\section*{Pad\'e bounds for Stieltjes series}

Let $\rho(x)$ be a non-decreasing function on $x\ge 0$ with infinitely many points of increase and with finite moments $\mu_k$. Its Stieltjes function and its moments are
\begin{equation}\label{eq:f}
f(z)=\int\frac{d\rho(x)}{1+zx},\qquad \mu_k=\int x^k\,d\rho(x),\quad k=0,1,2,\dots
\end{equation}
All integrals run over $x\ge 0$. Read $d\rho$ as a non-negative weight that may contain both a density and point masses. Because this weight is not confined to finitely many points, a continuous non-negative function with finitely many zeros has a positive integral. We call this the \emph{positivity property}.

The Stieltjes series of $f$ is $\sum_k\mu_k(-z)^k$, and we do not assume that it converges. Its Pad\'e approximant $[L/M]$ is a ratio $P(z)/Q(z)$ of polynomials with $\deg P\le L$, $\deg Q\le M$ and $Q(0)=1$ whose Taylor series agrees with the Stieltjes series through order $z^{L+M}$. Throughout, $N\ge 1$ is an integer.

\subsection*{Problem 1. Partial sums and uniqueness}

Find the error of the partial sum $S_n(z)=\sum_{k=0}^{n-1}\mu_k(-z)^k$ for $z>0$. Then show that there is at most one approximant $[L/M]$.

\textbf{Solution.} Integrate the finite geometric identity
\begin{equation}
\frac{1}{1+zx}=\sum_{k=0}^{n-1}(-zx)^k+\frac{(-zx)^n}{1+zx}
\end{equation}
against $d\rho$ to obtain
\begin{equation}\label{eq:rem}
f(z)-S_n(z)=(-z)^n\int\frac{x^n\,d\rho(x)}{1+zx}.
\end{equation}
For $z>0$ the partial sum is a lower bound on $f$ when $n$ is even and an upper bound when $n$ is odd. The error is at most $\mu_nz^n$ in magnitude, so the series is asymptotic to $f$ as $z\to0^+$.

If $P_1/Q_1$ and $P_2/Q_2$ both qualify as $[L/M]$, then $P_1Q_2-P_2Q_1$ is a polynomial of degree at most $L+M$ with no terms below order $z^{L+M+1}$. It therefore vanishes, and the two ratios are equal. To identify an approximant, it is thus enough to check its degrees and its Taylor coefficients.

\subsection*{Problem 2. The Gauss rule of the weight}

Let $\pi_N(x)$ be the polynomial of degree $N$, with leading coefficient 1, that is orthogonal under $d\rho$ to all polynomials of lower degree. Show that its zeros $x_1,\dots,x_N$ are simple and positive. Then find weights $w_i>0$ such that
\begin{equation}\label{eq:gauss}
\int r(x)\,d\rho(x)=\sum_{i=1}^N w_i\,r(x_i)
\end{equation}
for every polynomial $r$ of degree at most $2N-1$.

\textbf{Solution.} By the positivity property, $\int uv\,d\rho$ is an inner product on real polynomials $u,v$. Gram--Schmidt orthogonalisation of $1,x,x^2,\dots$ then produces $\pi_N$.

Suppose $\pi_N$ changes sign at $m$ points $\xi_1,\dots,\xi_m$ of the open half-line $x>0$. The product $\pi_N(x)\prod_j(x-\xi_j)$ keeps one sign on $x\ge0$, so its integral is not zero. If $m<N$, orthogonality would make that integral zero. Hence $m=N$, and all zeros are simple and positive.

Take these zeros as nodes and define the Lagrange polynomials and the weights by
\begin{equation}
\ell_i(x)=\prod_{j\ne i}\frac{x-x_j}{x_i-x_j},\qquad w_i=\int\ell_i(x)\,d\rho(x).
\end{equation}
Polynomial division gives $r=s\pi_N+t$, where $s$ and $t$ have degree at most $N-1$. The term $s\pi_N$ integrates to zero by orthogonality and vanishes at every node. Therefore $t(x)=\sum_i r(x_i)\ell_i(x)$, and integrating $t$ gives the Gauss rule~\eqref{eq:gauss}. Finally, choose $r=\ell_i^2$, of degree $2N-2$, to find $w_i=\int\ell_i^2\,d\rho>0$.

\subsection*{Problem 3. The Gauss rule is a Pad\'e approximant}

Apply the nodes and weights of Problem 2 to the integrand $1/(1+zx)$. Identify the resulting function of $z$ and find its poles and residues.

\textbf{Solution.} The rule gives
\begin{equation}\label{eq:G}
G_N(z)=\sum_{i=1}^N\frac{w_i}{1+zx_i}.
\end{equation}
Over the common denominator $\prod_i(1+zx_i)$, which has degree $N$ and equals 1 at $z=0$, the numerator has degree at most $N-1$. The coefficient of $(-z)^k$ in the Taylor series is $\sum_iw_ix_i^k$. By~\eqref{eq:gauss} this equals $\mu_k$ for $k\le 2N-1$, so Problem 1 identifies
\begin{equation}
G_N=[N-1/N].
\end{equation}
Each term of~\eqref{eq:G} can be written as $(w_i/x_i)/(z+1/x_i)$. The $N$ poles are therefore simple, lie at the negative points $z=-1/x_i$, and have the positive residues $w_i/x_i$.

\subsection*{Problem 4. Lower bounds from a variational principle}

Fix $z>0$. For a real polynomial $p(x)$ define
\begin{equation}
J[p]=\int\left[2p-(1+zx)p^2\right]d\rho .
\end{equation}
Show that $G_N$ is the maximum of $J$ over polynomials of degree at most $N-1$. Deduce that $G_N<G_{N+1}<f$, and express $G_N$ directly through the moments.

\textbf{Solution.} Complete the square:
\begin{equation}\label{eq:square}
2p-(1+zx)p^2=\frac{1}{1+zx}-\frac{[1-(1+zx)p]^2}{1+zx}.
\end{equation}
The left side is a polynomial of degree at most $2N-1$, so the Gauss rule gives its integral:
\begin{equation}
J[p]=G_N(z)-\sum_{i=1}^Nw_i\,\frac{[1-(1+zx_i)p(x_i)]^2}{1+zx_i}.
\end{equation}
All $w_i$ are positive. The maximum is therefore $G_N$, and it is reached by the unique polynomial $p_N$ of degree at most $N-1$ that equals $1/(1+zx)$ at the $N$ nodes.

The polynomial $1-(1+zx)p_N(x)$ has degree at most $N$, vanishes at the nodes and equals 1 at $x=-1/z$. These conditions fix it as
\begin{equation}\label{eq:pN}
1-(1+zx)\,p_N(x)=\frac{\pi_N(x)}{\pi_N(-1/z)},
\end{equation}
where the denominator is not zero because the zeros of $\pi_N$ are positive. Integrating~\eqref{eq:square} against $d\rho$ with $p=p_N$ gives the error, whose sign follows from the positivity property:
\begin{equation}\label{eq:err}
f(z)-G_N(z)=\frac{1}{\pi_N(-1/z)^2}\int\frac{\pi_N(x)^2}{1+zx}\,d\rho(x)>0 .
\end{equation}

Now raise $N$ by one. The old maximiser $p_N$ is still an allowed trial polynomial. By~\eqref{eq:pN} the new maximiser $p_{N+1}$ has degree $N$, so it differs from $p_N$. Since the maximiser is unique, $G_N=J[p_N]<J[p_{N+1}]=G_{N+1}$.

For a working formula, write $p=\sum_{j=0}^{N-1}a_jx^j$. Then $J=2\mathbf a^{T}\mathbf b-\mathbf a^{T}K\mathbf a$, with
\begin{equation}
b_j=\mu_j,\qquad K_{jk}=\mu_{j+k}+z\,\mu_{j+k+1},\qquad j,k=0,\dots,N-1 .
\end{equation}
The matrix $K$ is positive definite because $\mathbf a^{T}K\mathbf a=\int(1+zx)p^2\,d\rho$. The maximum lies at $K\mathbf a=\mathbf b$, which gives
\begin{equation}\label{eq:Gmat}
G_N(z)=\mathbf b^{T}K^{-1}\mathbf b .
\end{equation}
A lower bound thus costs one $N\times N$ linear solve with the moments $\mu_0,\dots,\mu_{2N-1}$.

\subsection*{Problem 5. Upper bounds and the Radau rule}

Use the weight $d\tilde\rho=x\,d\rho$ to construct $[N/N]$. Show that it is a decreasing sequence of upper bounds for $z>0$, and that it is a quadrature of $\rho$ with one node fixed at $x=0$.

\textbf{Solution.} Mark all quantities of the new weight with a tilde. Multiplication by $x$ removes at most one point of increase, the origin, and the new moments are $\tilde\mu_k=\mu_{k+1}$. Problems 2 to 4 therefore apply to $\tilde\rho$. The identity $1/(1+zx)=1-zx/(1+zx)$ gives $f=\mu_0-z\tilde f$, so we define
\begin{equation}\label{eq:Rmat}
R_N(z)=\mu_0-z\,\tilde G_N(z)=\mu_0-z\,\tilde{\mathbf b}^{T}\tilde K^{-1}\tilde{\mathbf b},
\end{equation}
with $\tilde b_j=\mu_{j+1}$ and $\tilde K_{jk}=\mu_{j+k+1}+z\mu_{j+k+2}$. Its numerator and denominator have degree at most $N$. Since $\tilde G_N$ matches the series of $\tilde f$ through order $z^{2N-1}$, $R_N$ matches that of $f$ through order $z^{2N}$. Hence $R_N=[N/N]$. Its error is
\begin{equation}
R_N-f=z\,(\tilde f-\tilde G_N),
\end{equation}
which by Problem 4 is positive and strictly decreasing in $N$ for $z>0$.

To find the quadrature, write a polynomial of degree at most $2N$ as $r(x)=r(0)+x\,s(x)$ and apply the Gauss rule of $\tilde\rho$ to $s$:
\begin{equation}\label{eq:radau}
\int r\,d\rho=v_0\,r(0)+\sum_{i=1}^Nv_i\,r(\tilde x_i),\qquad v_i=\frac{\tilde w_i}{\tilde x_i},\qquad v_0=\mu_0-\sum_{i=1}^Nv_i .
\end{equation}
This is the Radau rule, with one fixed node and $N$ free nodes. The weights $v_1,\dots,v_N$ are positive, and the choice $r=\tilde\pi_N^2$ gives $v_0=\int\tilde\pi_N^2\,d\rho/\tilde\pi_N(0)^2>0$. Using $-z/(1+zx)=[1/(1+zx)-1]/x$ in each term of $-z\tilde G_N$, we obtain
\begin{equation}
R_N(z)=v_0+\sum_{i=1}^N\frac{v_i}{1+z\tilde x_i}.
\end{equation}
This is the rule~\eqref{eq:radau} applied to $1/(1+zx)$. Its poles $z=-1/\tilde x_i$ are simple and negative, with positive residues $v_i/\tilde x_i$.

Together, Problems 3 to 5 show that both sequences have simple negative poles with positive residues, and that for every $z>0$
\begin{equation}\label{eq:chain}
[N-1/N]<[N/N+1]<f(z)<[N+1/N+1]<[N/N].
\end{equation}
Here $[N/N+1]$ means $L=N$ and $M=N+1$, and the other brackets are read likewise. The midpoint of $G_N$ and $R_N$ differs from $f$ by less than half their distance, so the moments $\mu_0,\dots,\mu_{2N}$ supply both an estimate and its error bar.

\subsection*{Problem 6. The quartic oscillator}

Let $E(g)$ be the ground-state energy of the dimensionless Hamiltonian
\begin{equation}\label{eq:H}
H=-\frac12\frac{d^2}{dq^2}+\frac12q^2+g\,q^4,\qquad g>0,
\end{equation}
on the whole $q$ axis. Use the theorem of Loeffel, Martin, Simon and Wightman for this Hamiltonian: the function
\begin{equation}\label{eq:fg}
f(g)=\frac{E(g)-1/2}{g}
\end{equation}
has the form~\eqref{eq:f} with a non-decreasing $\rho$ of finite moments, and the perturbation series $\frac12+\sum_{n\ge1}e_ng^n$ is asymptotic to $E$ as $g\to0^+$. Check that $\rho$ has infinitely many points of increase, compute $\mu_0,\dots,\mu_8$, and write down bounds on $E$. Find the poles and residues of $[1/2]$.

\textbf{Solution.} The substitution $q=g^{-1/6}u$ gives
\begin{equation}
H=g^{1/3}\left(-\frac12\frac{d^2}{du^2}+u^4+\frac12g^{-2/3}u^2\right),
\end{equation}
so $E/g^{1/3}$ tends to a positive constant as $g\to\infty$. With finitely many points of increase, $f$ and $E$ would be rational functions, which behave as integer powers of $g$ in that limit. Hence $\rho$ has infinitely many, and~\eqref{eq:chain} applies with $z=g$.

For the coefficients, put $\psi=e^{-q^2/2}\phi(q)$ into $H\psi=E\psi$:
\begin{equation}
-\frac12\phi''+q\phi'+gq^4\phi=\left(E-\frac12\right)\phi .
\end{equation}
The ground state is even, and each order in $g$ raises the degree in $q$ by four. We therefore expand $\phi=\sum_{n\ge0}g^n\sum_{j=0}^{2n}c_{n,j}q^{2j}$. The normalisation $\phi(0)=1$ means $c_{0,0}=1$ and $c_{n,0}=0$ for $n\ge1$; coefficients outside $0\le j\le2n$ are zero. Comparing the terms $g^nq^{2j}$ with $n,j\ge1$ gives
\begin{equation}\label{eq:rec}
2j\,c_{n,j}=(j+1)(2j+1)\,c_{n,j+1}-c_{n-1,j-2}+\sum_{k=1}^{n-1}e_k\,c_{n-k,j},
\end{equation}
and the terms with $j=0$ give $e_n=-c_{n,1}$.

At each order, run~\eqref{eq:rec} downward from $j=2n$ to $j=1$. The first order gives $c_{1,2}=-1/4$, $c_{1,1}=-3/4$ and $e_1=3/4$, and the second gives $e_2=-21/8$. An asymptotic power series is unique, so Problem 1 and~\eqref{eq:fg} imply $\mu_k=(-1)^ke_{k+1}$. Thus $\mu_0=3/4$, $\mu_1=21/8$, and the next moments are:
\begin{center}
\begin{tabular}{cr}
\hline
$k$ & $\mu_k$\\
\hline
2 & $20.8125$\\
3 & $241.2891$\\
4 & $3580.980$\\
5 & $63982.81$\\
6 & $1329734$\\
7 & $3.144821 \times 10^{7}$\\
8 & $8.335416 \times 10^{8}$\\
\hline
\end{tabular}
\end{center}

Multiplying~\eqref{eq:chain} by $g>0$ and adding $1/2$ preserves the order:
\begin{equation}\label{eq:Ebound}
\frac12+g\,G_N(g)<E(g)<\frac12+g\,R_N(g).
\end{equation}
For $N=1$ the matrices in~\eqref{eq:Gmat} and~\eqref{eq:Rmat} are single numbers, and the bounds read
\begin{equation}
\frac12+\frac{\mu_0^2\,g}{\mu_0+\mu_1g}<E(g)<\frac12+\mu_0g-\frac{\mu_1^2\,g^2}{\mu_1+\mu_2g}.
\end{equation}

For $[1/2]=G_2$, write $\pi_2=x^2+\alpha x+\beta$. Orthogonality to $1$ and $x$ requires $\mu_{k+2}+\alpha\mu_{k+1}+\beta\mu_k=0$ for $k=0,1$, and the zeros of the resulting polynomial are $x_1=1.811$ and $x_2=12.68$. The conditions $w_1+w_2=\mu_0$ and $w_1x_1+w_2x_2=\mu_1$ give $w_1=0.6335$ and $w_2=0.1165$. The poles lie at $g=-0.552$ and $g=-0.0789$, with residues $0.350$ and $0.00919$, and these signs agree with Problem 3.

\subsection*{Problem 7. An electron in a gate-defined well}

Model the lateral confinement of an electron in a semiconductor channel by one-dimensional motion with a constant effective mass $m^*$ in the potential
\begin{equation}
V(y)=\frac12m^*\omega^2y^2+\lambda y^4 .
\end{equation}
Take the assumed model parameters $m^*=0.2\,m_e$, where $m_e$ is the free-electron mass, $\hbar\omega=10$~meV and $\lambda=0.002$~meV/nm$^4$. Bound the lowest level $\mathcal E$, measured from the bottom of the well, using the perturbation coefficients through ninth order. Do so first with partial sums and then with Pad\'e approximants.

\textbf{Solution.} Put $y=l_0q$ with $l_0=\sqrt{\hbar/(m^*\omega)}=6.17$~nm, and measure energies in units of $\hbar\omega$. The Hamiltonian becomes~\eqref{eq:H}, with
\begin{equation}
g=\frac{\lambda\,l_0^4}{\hbar\omega}=0.2903,\qquad \mathcal E=\hbar\omega\,E(g).
\end{equation}

By~\eqref{eq:rem}, the eighth-order sum $\hbar\omega(\frac12+gS_8)$ is a lower bound and the ninth-order sum $\hbar\omega(\frac12+gS_9)$ is an upper bound. They equal $-1.39 \times 10^{4}$~meV and $1.08 \times 10^{5}$~meV, so this pair does not even fix the sign of $\mathcal E$.

Now insert the same moments into~\eqref{eq:Gmat} and~\eqref{eq:Rmat}, and multiply~\eqref{eq:Ebound} by $\hbar\omega$. Row $N$ of the table uses the coefficients $e_1,\dots,e_{2N+1}$, and the entries are rounded to the digits shown.
\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & Gauss lower bound (meV) & Radau upper bound (meV) & Width (meV)\\
\hline
1 & $6.0800$ & $6.5073$ & $0.4273$\\
2 & $6.2775$ & $6.3919$ & $0.1143$\\
3 & $6.3255$ & $6.3625$ & $0.0370$\\
4 & $6.3398$ & $6.3534$ & $0.0136$\\
\hline
\end{tabular}
\end{center}
The lower bounds rise and the upper bounds fall, as~\eqref{eq:chain} requires. The midpoint and half-width of the last row give the lowest level of the model well as
\begin{equation}
\mathcal E=\left(6.3466\pm0.0068\right)\ \mathrm{meV}.
\end{equation}
The quartic term therefore raises this level above the harmonic value $\hbar\omega/2$ by between $1.3398$~meV and $1.3534$~meV.

The quartic coefficient $\lambda$ is varied in the figure, which shows the Gauss and Radau bounds on $\mathcal E$ for $N=1$, $2$ and $4$ at fixed $m^*=0.2\,m_e$ and $\hbar\omega=10$~meV; the vertical line marks the value $\lambda=0.002$~meV/nm$^4$ used in the table. All bounds start from $\hbar\omega/2$, and for every $\lambda>0$ each pair lies inside the pairs of lower order, as~\eqref{eq:chain} requires. Each pair spreads as $\lambda$ grows, so a stronger quartic term needs more moments for the same accuracy.

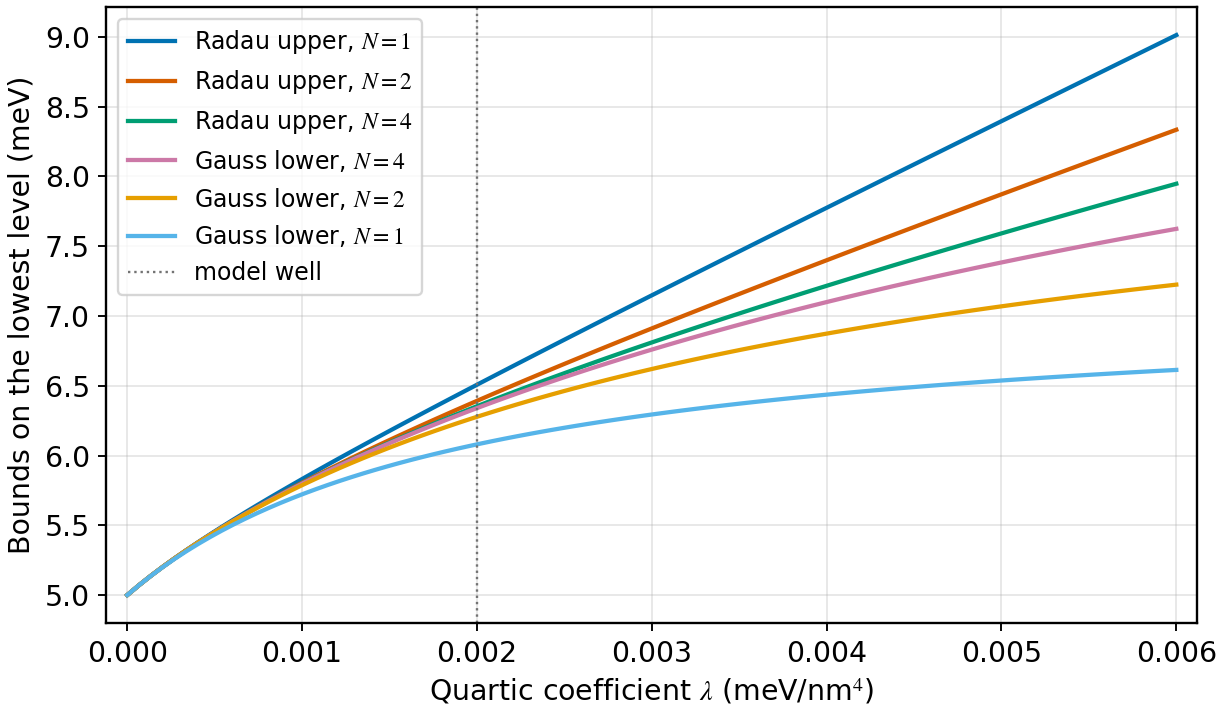

